# Scale length of a double-gated anisotropic channel

A channel of thickness $t_{ch}$ lies between two gate oxides of thickness $t_{ox}$, each covered by a gate. Its relative permittivity is $\varepsilon_\parallel$ along the layer and $\varepsilon_z$ across it. The disturbance that source and drain impose on the potential dies out along the channel in a set of modes. The longest decay length $s$ is the root of

$$\tan\frac{t_{ox}}{s}\,\tan\frac{r\,t_{ch}}{2s}=\frac{\varepsilon_{ox}}{\sqrt{\varepsilon_\parallel\varepsilon_z}},\qquad r=\sqrt{\frac{\varepsilon_\parallel}{\varepsilon_z}},$$

for which both tangents have arguments between $0$ and $\pi/2$. When $t_{ch}\to0$ at fixed permittivities, $s$ tends to $2t_{ox}/\pi$. The derivation below also shows how $s$ responds to each parameter and which channel thickness meets a required $s$.

## 1. Premises and conventions

The coordinate $x$ runs from source ($x=0$) to drain ($x=L$), and $z$ runs across the stack, with $z=0$ at mid-channel. The gates lie at $z=\pm H$, where $H=t_{ch}/2+t_{ox}$. All permittivities are relative, positive and constant within each layer. The premises are:

1. The structure and the potential do not vary along the device width.
2. The gates are equipotentials that cover the whole length $0\le x\le L$. Their two voltages may differ.
3. The charge density $\rho$, interface charge included, depends on $z$ alone and does not respond to the potential. Mobile charge is thus left out, as a model of the subthreshold state.
4. The potential on the planes $x=0$ and $x=L$ is prescribed across the full stack.
5. Both oxides are isotropic with permittivity $\varepsilon_{ox}$. The channel has principal axes along $x$ and $z$.

The scale length $s$ is defined by the decay $e^{-x/s}$: over a distance $s$ a mode falls by a factor $e$. Its inverse is $\kappa=1/s$.

## 2. Removing the gates and the fixed charge

Let $\epsilon_x(z)$ and $\epsilon_z(z)$ be the permittivity profiles of the whole stack. They equal $\varepsilon_\parallel$ and $\varepsilon_z$ in the channel, and both equal $\varepsilon_{ox}$ in the oxides. Gauss's law for the potential $\psi$ reads

$$\epsilon_x\,\partial_x^2\psi+\partial_z(\epsilon_z\,\partial_z\psi)=-\rho(z)/\varepsilon_0 .$$

Write $\psi(x,z)=\psi_0(z)+\varphi(x,z)$. Let $\psi_0$ solve the one-dimensional problem with the same charge and the same gate voltages. Subtracting its equation leaves

$$\epsilon_x\,\partial_x^2\varphi+\partial_z(\epsilon_z\,\partial_z\varphi)=0,\qquad \varphi(x,\pm H)=0 .$$

The part $\varphi$ carries the whole influence of source and drain. Neither the gate voltages nor the fixed charge appears in its equation, so neither can change the decay lengths. At each interface $\varphi$ and $\epsilon_z\partial_z\varphi$ are continuous, because $\psi_0$ already accounts for any interface charge.

## 3. Separation into modes

Insert $\varphi=X(x)f(z)$ and divide by $\epsilon_x Xf$. One term depends on $x$ alone and the other on $z$ alone, so each is constant:

$$X''=\kappa^2X,\qquad (\epsilon_z f')'=-\kappa^2\epsilon_x f,\qquad f(\pm H)=0 .$$

The constant $\kappa^2$ is real and positive. To see this, multiply the second equation by $f^*$ and integrate by parts. The boundary terms vanish at the gates, and the interface terms cancel because $f$ and $\epsilon_z f'$ are continuous. This gives

$$\int_{-H}^{H}\epsilon_z|f'|^2\,dz=\kappa^2\int_{-H}^{H}\epsilon_x|f|^2\,dz .$$

Both integrals are positive: if $f'$ vanished everywhere, $f$ would be constant, and the gate condition would make it zero.

The equation for $f$ is a regular Sturm–Liouville problem with piecewise constant, positive coefficients. By the Sturm–Liouville theorem its solutions $f_n$ form a complete set, so the prescribed potentials at $x=0$ and $x=L$ can be expanded in them:

$$\varphi=\sum_n f_n(z)\,\frac{A_n\sinh\kappa_n(L-x)+B_n\sinh\kappa_n x}{\sinh\kappa_nL}.$$

For $L\to\infty$ the source part becomes $\sum_nA_nf_n e^{-\kappa_nx}$. Relative to the first term, the $n$th term falls as $e^{-(\kappa_n-\kappa_1)x}$. If $A_1\ne0$, the smallest $\kappa$ therefore governs the tail, and $s=1/\kappa_1$ is the length sought.

## 4. Matching at the interfaces

The stack is symmetric about $z=0$. A solution $f$ is fixed up to a factor by its zero at one gate and its slope there, so each eigenvalue has one independent solution. Since $f(-z)$ solves the same problem, it equals $+f(z)$ or $-f(z)$. Even and odd modes cover all cases.

In the channel, $\varepsilon_zf''=-\kappa^2\varepsilon_\parallel f$, or $f''=-(r\kappa)^2f$. The even solution is $f=C\cos(r\kappa z)$. In the upper oxide $f''=-\kappa^2f$, and the solution that vanishes at the gate is $f=B\sin\kappa(H-z)$. Define

$$a=\frac{r\kappa t_{ch}}2,\qquad b=\kappa t_{ox},\qquad \bar\varepsilon=\sqrt{\varepsilon_\parallel\varepsilon_z}=r\,\varepsilon_z .$$

Continuity of $f$ and of $\epsilon_zf'$ at $z=t_{ch}/2$ gives

$$C\cos a=B\sin b,\qquad -\varepsilon_z r\kappa\,C\sin a=-\varepsilon_{ox}\kappa\,B\cos b .$$

Cancel $-\kappa$ in the second equation. A nonzero pair $(B,C)$ exists when the determinant vanishes:

$$\bar\varepsilon\sin a\sin b-\varepsilon_{ox}\cos a\cos b=0\qquad\text{(even modes)}.$$

For odd modes $f=C\sin(r\kappa z)$ in the channel. The conditions are then $C\sin a=B\sin b$ and $\bar\varepsilon C\cos a=-\varepsilon_{ox}B\cos b$, which give

$$\bar\varepsilon\cos a\sin b+\varepsilon_{ox}\sin a\cos b=0\qquad\text{(odd modes)}.$$

**A geometric reading.** Stretch the channel coordinate to $Z=rz$. The channel equation becomes $\partial_x^2\varphi+\partial_Z^2\varphi=0$, and the normal flux becomes $\varepsilon_z\partial_z\varphi=\bar\varepsilon\,\partial_Z\varphi$. The anisotropic channel thus has the same decay lengths as an isotropic one of thickness $rt_{ch}$ and permittivity $\bar\varepsilon$.

## 5. Selecting the longest decay length

Let $\kappa_*$ be the smaller of $\pi/(2t_{ox})$ and $\pi/(rt_{ch})$. For $0<\kappa<\kappa_*$ both $a$ and $b$ lie between $0$ and $\pi/2$, and all their sines and cosines are positive.

- **Odd modes:** both terms of the condition are positive, so no odd mode lies in this interval.
- **Even modes:** division by $\cos a\cos b$ is allowed and gives

$$F(\kappa)\equiv\bar\varepsilon\tan(\kappa t_{ox})\tan\!\left(\frac{r\kappa t_{ch}}2\right)=\varepsilon_{ox}.$$

$F$ rises strictly from $0$ at $\kappa=0$ and grows without bound as $\kappa\to\kappa_*$. There is exactly one root in the interval. Every other mode has $\kappa\ge\kappa_*$, so this root is the smallest $\kappa$. With $\kappa=1/s$ it is the stated scale-length equation.

The position of the root gives two strict lower bounds:

$$s>\frac{2t_{ox}}{\pi},\qquad s>\frac{r\,t_{ch}}{\pi}.$$

The first contains no channel property. No choice of channel thickness or permittivity brings $s$ down to $2t_{ox}/\pi$ within these premises.

## 6. How each parameter moves the scale length

Because $F$ increases with $\kappa$, a change that raises $F$ at fixed $\kappa$ moves the root to smaller $\kappa$ and hence to larger $s$. If the change pushes $\kappa_*$ below the old root, the new root is smaller as well, since it lies below $\kappa_*$.

- Larger $t_{ox}$ or $t_{ch}$ raises a tangent, so $s$ grows.
- Larger $\varepsilon_\parallel$ raises both $\bar\varepsilon$ and $r$, so $s$ grows.
- Larger $\varepsilon_{ox}$ demands a larger $F$, so $s$ shrinks.
- For $\varepsilon_z$ two effects compete: $\bar\varepsilon$ rises while $r$ falls. Using $\bar\varepsilon=\varepsilon_\parallel/r$ and $a=r\kappa t_{ch}/2$,

$$\bar\varepsilon\tan a=\frac{\varepsilon_\parallel\kappa t_{ch}}2\,\frac{\tan a}{a},\qquad
\frac{d}{da}\frac{\tan a}{a}=\frac{2a-\sin2a}{2a^2\cos^2a}>0 .$$

Larger $\varepsilon_z$ lowers $a$, and with it $F$. The root moves to larger $\kappa$, and $s$ shrinks.

The two channel permittivities therefore act in opposite directions. At given thicknesses and oxide, a short scale length calls for a small in-plane and a large out-of-plane permittivity.

## 7. The thickness that meets a required scale length

The equation is implicit in $s$ but explicit in $t_{ch}$. For $s>2t_{ox}/\pi$ the value $\tan(t_{ox}/s)$ is positive, and solving for the second tangent gives

$$t_{ch}=\frac{2s}{r}\arctan\!\left[\frac{\varepsilon_{ox}}{\bar\varepsilon\,\tan(t_{ox}/s)}\right].$$

The principal value of the arctangent lies between $0$ and $\pi/2$, as the longest mode requires. A target at or below $2t_{ox}/\pi$ has no solution with positive thickness. Such a target calls for a thinner oxide.

## 8. The thin-channel limit

Rewrite the equation as $\cot b=(\bar\varepsilon/\varepsilon_{ox})\tan a$. Since $\cot b=\tan(\pi/2-b)$ and $\pi/2-b$ lies between $0$ and $\pi/2$,

$$\frac{\pi}{2}=\frac{t_{ox}}s+\arctan(m\tan a),\qquad m=\frac{\bar\varepsilon}{\varepsilon_{ox}} .$$

A direct check is the uniform stack with $r=1$ and $m=1$. The arctangent then equals $a=t_{ch}/(2s)$, and $s=(2t_{ox}+t_{ch})/\pi$. This is the decay length of the mode $\cos(\pi z/2H)$ in a homogeneous slab of thickness $2H$.

**Fixed permittivities.** The bound $\kappa<\pi/(2t_{ox})$ keeps $\kappa$ finite, so $a\to0$ as $t_{ch}\to0$. The arctangent vanishes, and

$$s\to\frac{2t_{ox}}\pi .$$

The approach to this floor follows from the expansion

$$\arctan(m\tan a)=ma+\frac{m-m^3}{3}a^3+O(a^5).$$

Multiply the previous equation by $s$ and use $a=rt_{ch}/(2s)$. The linear term is $sma=\varepsilon_\parallel t_{ch}/(2\varepsilon_{ox})$, because $\bar\varepsilon r=\varepsilon_\parallel$. In the cubic term, $s$ may be replaced by its limit $2t_{ox}/\pi$ to this order. With $mr^3=\varepsilon_\parallel^2/(\varepsilon_z\varepsilon_{ox})$ the result is

$$s=\frac2\pi\left[t_{ox}+\frac{\varepsilon_\parallel}{\varepsilon_{ox}}\frac{t_{ch}}2+\frac{\pi^2\varepsilon_\parallel^2t_{ch}^3}{96\,\varepsilon_z\varepsilon_{ox}t_{ox}^2}\left(1-\frac{\varepsilon_\parallel\varepsilon_z}{\varepsilon_{ox}^2}\right)\right]+O(t_{ch}^4).$$

To first order the channel adds its half-thickness, weighted by $\varepsilon_\parallel/\varepsilon_{ox}$, to the oxide thickness. The out-of-plane permittivity first enters at third order.

**Fixed sheet product.** A different limit results if $P=\varepsilon_\parallel t_{ch}$ and $\varepsilon_z$ are held fixed while $t_{ch}\to0$. Then $a^2=\kappa^2Pt_{ch}/(4\varepsilon_z)\to0$, so $\tan a/a\to1$ and $\bar\varepsilon\tan a\to\kappa P/2$. The limiting scale length obeys

$$\frac{P}{2s}\tan\frac{t_{ox}}s=\varepsilon_{ox}.$$

For $P>0$ the tangent must stay finite, so this $s$ remains above $2t_{ox}/\pi$. The floor is reached when the sheet product vanishes along with the thickness. A monolayer has a finite thickness and a finite sheet product, and its scale length stays above the floor.

## 9. Illustration: silicon nanosheet and layered channels

The isotropic comparison is a silicon nanosheet with $t_{ch}=$ 5 nm and a gate oxide with $t_{ox}=$ 1 nm on each side. Silicon has a static dielectric constant of 11.7 at 300 K (compiled value, Ioffe Institute). The model applies this bulk value to the nanosheet. For the SiO₂ gate oxide the model uses an assumed relative permittivity of 3.9.

With $r=1$ the equation to solve is

$$\tan\frac{t_{ox}}s\tan\frac{t_{ch}}{2s}=\frac{\varepsilon_{ox}}{\varepsilon_{Si}} .$$

Its right side is 0.3333. The root in the interval of Section 5 is $s=$ 3.15 nm. Inserting it gives tangents of 0.3283 and 1.015, whose product is 0.3333.

Two model channels show the effects of anisotropy and thickness. Both have the assumed permittivities $\varepsilon_\parallel=$ 15 and $\varepsilon_z=$ 6, so that $r=$ 1.58. One is as thick as the silicon sheet. The other is a model monolayer with an assumed thickness of 0.6 nm. The oxides are unchanged. The last column is the distance $s\ln10$ over which the longest mode falls tenfold.

| Channel | $t_{ch}$ (nm) | $\varepsilon_\parallel$ | $\varepsilon_z$ | $s$ (nm) | $s\ln10$ (nm) |
|---|---|---|---|---|---|
| Silicon nanosheet | 5 | 11.7 | 11.7 | 3.15 | 7.26 |
| Model layered sheet | 5 | 15 | 6 | 3.93 | 9.04 |
| Model monolayer | 0.6 | 15 | 6 | 1.25 | 2.88 |

At equal thickness the layered sheet has the longer scale length. Its larger $\varepsilon_\parallel$ and its smaller $\varepsilon_z$ both act in that direction, as Section 6 requires. The monolayer has the shortest scale length of the three because it is thin.

The layered channel and silicon are compared at equal thickness in the plot of $s$ against $t_{ch}$, with the permittivities of the table and $t_{ox}=$ 1 nm on each side held fixed. The layered channel has the longer scale length throughout, and both curves fall towards the common floor $2t_{ox}/\pi$ as the channel thins.

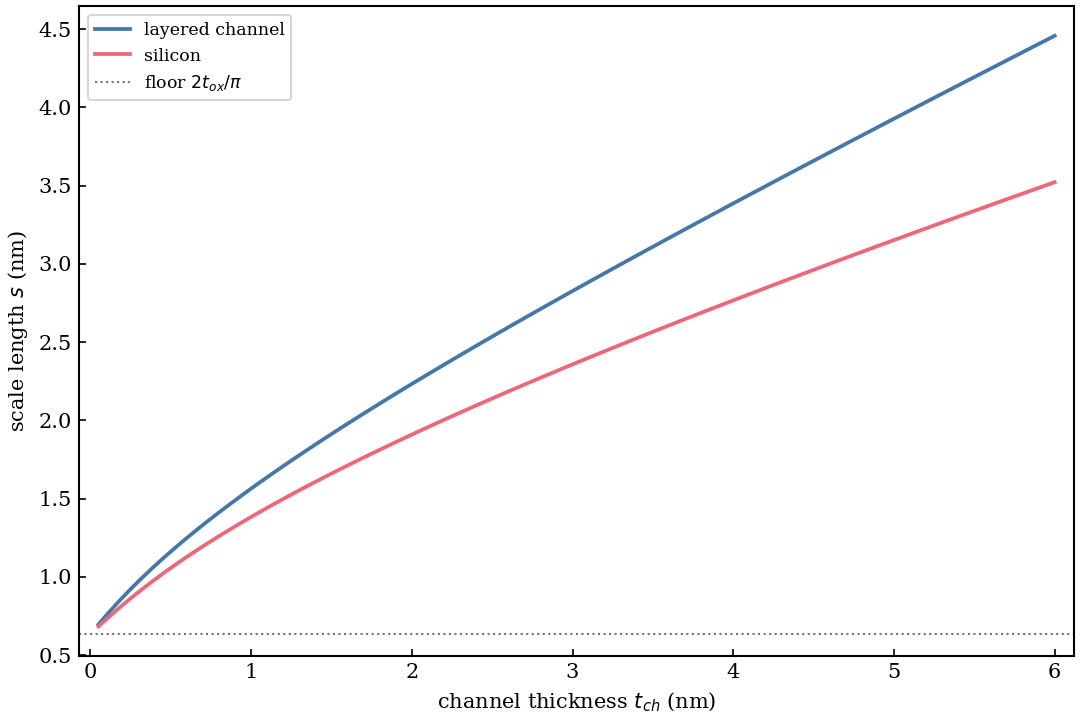

The floor set by the oxide is $2t_{ox}/\pi=$ 0.637 nm. The model monolayer lies at 1.96 times this value. The first-order formula of Section 8 would give 1.37 nm for it, compared with 1.25 nm from the full equation.

Section 7 turns the calculation around. For a required $s$ of 2 nm with the same oxide, the silicon sheet must have a thickness of

$$t_{ch}=2s\arctan\!\left[\frac{\varepsilon_{ox}}{\varepsilon_{Si}\tan(t_{ox}/s)}\right],$$

which is 2.19 nm. Since $s$ grows with $t_{ch}$, this is the largest silicon thickness that meets the requirement in the model.